\section*{Barrierless nucleation on an ion: limits and scaling}

\subsection*{Model and conventions}

An ion of charge $q$ and core radius $r_i$ sits at the centre of a liquid drop of radius $r\ge r_i$. SI units. Premises:
\begin{itemize}
\item ideal vapour, with supersaturation $S$ relative to a flat, uncharged liquid surface;
\item incompressible liquid, molecular volume $v$; transfer of one molecule from vapour to bulk liquid changes the free energy by $-kT\ln S$;
\item surface tension $\gamma$ independent of radius and charge;
\item linear dielectric liquid, uniform relative permittivity $\varepsilon_r>1$; vapour permittivity $\varepsilon_0$.
\end{itemize}
Set $\chi=1-1/\varepsilon_r$. Integrating the field energy density over liquid and vapour, and subtracting the energy of the bare ion, gives the last term of
\begin{equation}
\Delta G(r)=-\frac{4\pi (r^3-r_i^3)}{3v}kT\ln S+4\pi r^2\gamma+\frac{q^2\chi}{8\pi\varepsilon_0}\left(\frac1r-\frac1{r_i}\right)+\text{const}.
\label{G}
\end{equation}
The constant holds the $r$-independent core--liquid interface terms. Stationary radii obey
\begin{equation}
\frac{kT\ln S}{v}=\frac{2\gamma}{r}-\frac{q^2\chi}{32\pi^2\varepsilon_0r^4}.
\label{eq}
\end{equation}
``Barrierless'' means that $\Delta G$ nowhere rises for $r\ge r_i$. Hence $kT\ln S/v$ must reach the maximum of the right side of \eqref{eq} over $r\ge r_i$. For $r_i\le r_m$ that maximum lies at $r_m$, and
\begin{equation}
r_m^3=\frac{q^2\chi}{16\pi^2\varepsilon_0\gamma},\qquad
L\equiv\ln S_*=\frac{3\gamma v}{2kT\,r_m}.
\label{main}
\end{equation}
Only $q^2$ enters: both ion polarities have the same threshold in this model.

\subsection*{Dimensional analysis}

For $r_i\le r_m$ the threshold pressure $P=kTL/v$ depends on $\gamma$ (energy/length$^2$) and $Q=q^2\chi/\varepsilon_0$ (energy$\times$length). Put $P\propto\gamma^aQ^b$. Energy: $a+b=1$. Length: $-2a+b=-3$. So $a=4/3$, $b=-1/3$. Equation \eqref{main} supplies the prefactor:
\begin{equation}
L=\frac32(16\pi^2)^{1/3}\,\frac{v}{kT}\,\gamma^{4/3}\left(\frac{\varepsilon_0}{q^2\chi}\right)^{1/3}.
\label{scale}
\end{equation}
Each parameter below is varied with the others fixed. A small relative change $d\gamma/\gamma$ gives $dS_*/S_*=\tfrac43L\,d\gamma/\gamma$.

With $x=r/r_m$ and $s=\ln S/L$, \eqref{G} becomes, up to a constant,
\begin{equation}
\frac{\Delta G}{4\pi\gamma r_m^2}=\varphi(x)=x^2-\frac{s x^3}{2}+\frac1{2x},
\qquad \varphi'=0:\quad s=h(x)=\frac{4}{3x}-\frac{1}{3x^4}.
\label{red}
\end{equation}

\subsection*{Regimes of the parameters}

\textbf{Temperature and molecular volume.} $L\propto v/T$. For $L\ll1$,
\begin{equation}
S_*-1=L+\tfrac12L^2+O(L^3);
\end{equation}
for $L\gg1$, $S_*=e^L$ is exponentially large. The crossover is $L=1$.

\textbf{Permittivity.} Let $L_\infty$ be $L$ at $\chi=1$, and $\eta=\varepsilon_r-1$. While $r_i\le r_m$,
\begin{equation}
\frac{L}{L_\infty}=\chi^{-1/3}=
\begin{cases}
1+\dfrac{1}{3\varepsilon_r}+O(\varepsilon_r^{-2}), & \varepsilon_r\gg1,\\
\eta^{-1/3}\left(1+\dfrac{\eta}{3}+O(\eta^2)\right), & \eta\ll1.
\end{cases}
\end{equation}
The leading forms meet at $\eta=1$.

\textbf{Charge, surface tension and core.} Large $q$ or small $\gamma$ makes $r_m$ large, and \eqref{scale} holds: $L\propto q^{-2/3}\gamma^{4/3}$. Small $q$, large $\gamma$ or small $\chi$ brings $r_m$ below $r_i$. Since $h$ falls for $x>1$, the maximum over accessible radii then sits at $r_i$:
\begin{equation}
\ln S_*=\frac{2\gamma v}{kT r_i}\left(1-\frac{r_m^3}{4r_i^3}\right),\qquad r_i\ge r_m.
\label{core}
\end{equation}
The leading term is the Kelvin value for a wetted neutral core. The correction is proportional to $q^2\chi/\gamma$. Just beyond the crossover $r_i=r_m$, the threshold is lowered by the factor $1-2(r_i/r_m-1)^2$, to second order.

\subsection*{Below threshold: the barrier}

Take $0<s<1$ and $r_i<4^{-1/3}r_m$. Then \eqref{red} has two accessible roots $x_a<1<x_b$, a minimum and a maximum of $\varphi$. The barrier is $4\pi\gamma r_m^2B$ with $B=\varphi(x_b)-\varphi(x_a)$. Because $\varphi'$ vanishes at both roots,
\begin{equation}
\frac{dB}{ds}=-\frac{x_b^3-x_a^3}{2}.
\label{env}
\end{equation}

\textbf{Small $s$.} Here $x_a^3=\tfrac14+O(s)$ and $x_b^3=64/(27s^3)-\tfrac34+O(s^3)$. Integrate \eqref{env}; the constant is $-\varphi(x_a)$ at $s=0$:
\begin{equation}
B=\frac{16}{27s^2}-3\cdot2^{-4/3}+\frac s2+O(s^2).
\label{small}
\end{equation}
The first term is the ion-free barrier, $16\pi\gamma^3v^2/[3(kT\ln S)^2]$ in energy.

\textbf{Near threshold.} Let $\delta=1-s$ and $w=\sqrt{\delta/2}$. Inverting $h(x)=1-\delta$ about $x=1$,
\begin{equation}
x_{b,a}=1\pm w+\tfrac43w^2\pm\tfrac{67}{36}w^3+O(w^4),
\end{equation}
so $x_b^3-x_a^3=6w+\tfrac{175}{6}w^3+O(w^5)$. With $B=0$ at $\delta=0$,
\begin{equation}
B=\sqrt2\,\delta^{3/2}\left(1+\tfrac{35}{24}\delta+O(\delta^2)\right).
\label{near}
\end{equation}

\textbf{Crossover.} The first two terms of \eqref{small} meet the leading term of \eqref{near} at $s=0.625$.

The full barrier $B$, from the numerical roots of \eqref{red}, is compared with the three terms of \eqref{small}, the two terms of \eqref{near} and the ion-free barrier, all as functions of $s$ for any core with $r_i<4^{-1/3}r_m$. The small-$s$ expansion follows the full curve on the left but turns negative before threshold, where the other expansion takes over. The barrier on the ion vanishes as $s\to1$, while the ion-free one stays finite.

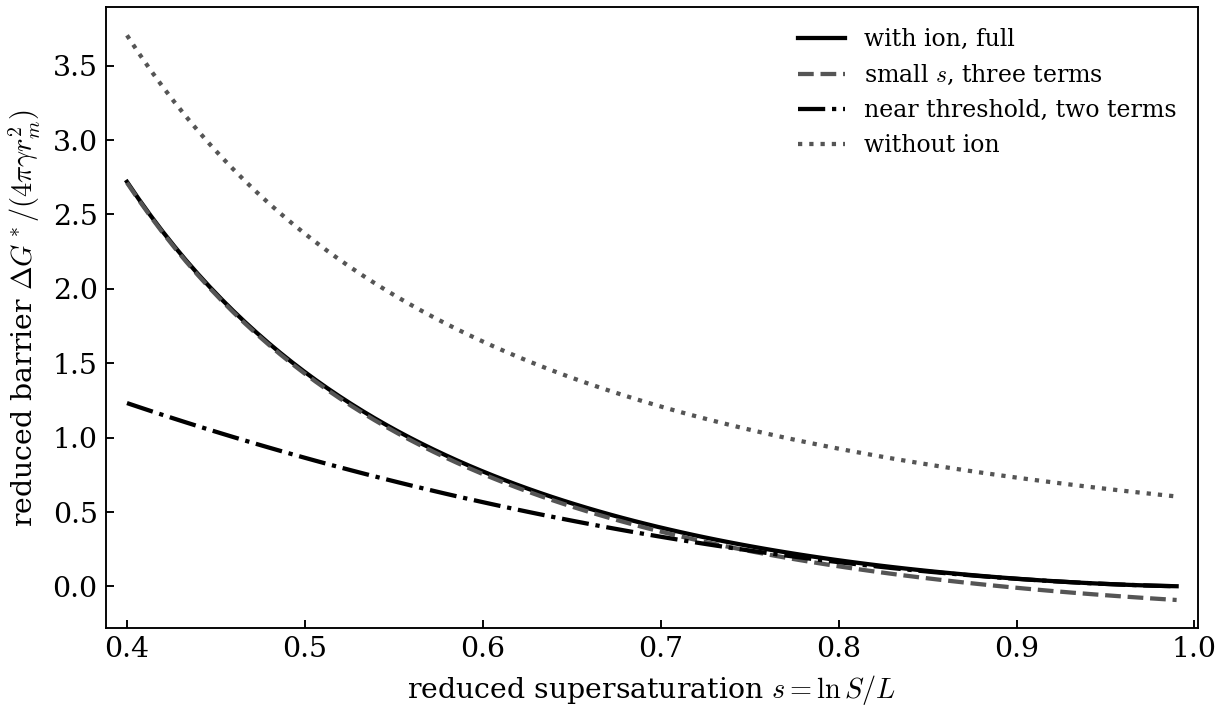

\subsection*{Numbers: water vapour and ionizer ions}

Model of water vapour on singly charged ions from a cleanroom ionizer, at $T=300$ K. Assumed parameters: $\gamma=0.07$ N/m, $\varepsilon_r=80$, $v=0.03$ nm$^3$, $r_i=0.2$ nm. The results are the model's. From \eqref{main},
\begin{equation}
r_m=0.637\ \text{nm},\qquad L=1.19,\qquad S_*=3.30.
\end{equation}
The drop at $r_m$ holds $4\pi(r_m^3-r_i^3)/(3v)=35$ molecules. The leading finite-permittivity correction raises $L$ above $L_\infty$ by 0.42 percent. The sensitivity factor $\tfrac43L$ is 1.59.

Crossovers, each found by changing one parameter from the values above:

\begin{center}
\begin{tabular}{llll}
Parameter & Scaling of $L$ for $r_i\le r_m$ & $L=1$ at & $r_m=r_i$ at\\
\hline
$T$ & $T^{-1}$ & 358 K & none\\
$v$ & $v$ & 0.0251 nm$^3$ & none\\
$q$ & $q^{-2/3}$ & 1.30 $e$ & 0.176 $e$\\
$\gamma$ & $\gamma^{4/3}$ & 0.0613 N/m & 2.27 N/m\\
$\varepsilon_r$ & $(1-1/\varepsilon_r)^{-1/3}$ & none & 1.03
\end{tabular}
\end{center}

The entry ``none'' for $\varepsilon_r$ follows from $L_\infty>1$. The core crossover in charge lies below one elementary charge, so $r_i$ drops out of the threshold for the singly charged ion.

Barriers in units of $kT$, with the roots of \eqref{red} found numerically. The expansion column uses the three terms of \eqref{small} for $S=2$ and the two terms of \eqref{near} for $S=3$:

\begin{center}
\begin{tabular}{lllll}
$S$ & $s$ & With ion & Expansion & Without ion\\
\hline
2 & 0.581 & 75.2 & 73.8 & 152\\
3 & 0.921 & 3.07 & 3.03 & 60.3
\end{tabular}
\end{center}

At $S=S_*$ the barrier on the ion is zero, while the ion-free barrier is still $\tfrac{16}{27}\,4\pi\gamma r_m^2=51.1\,kT$.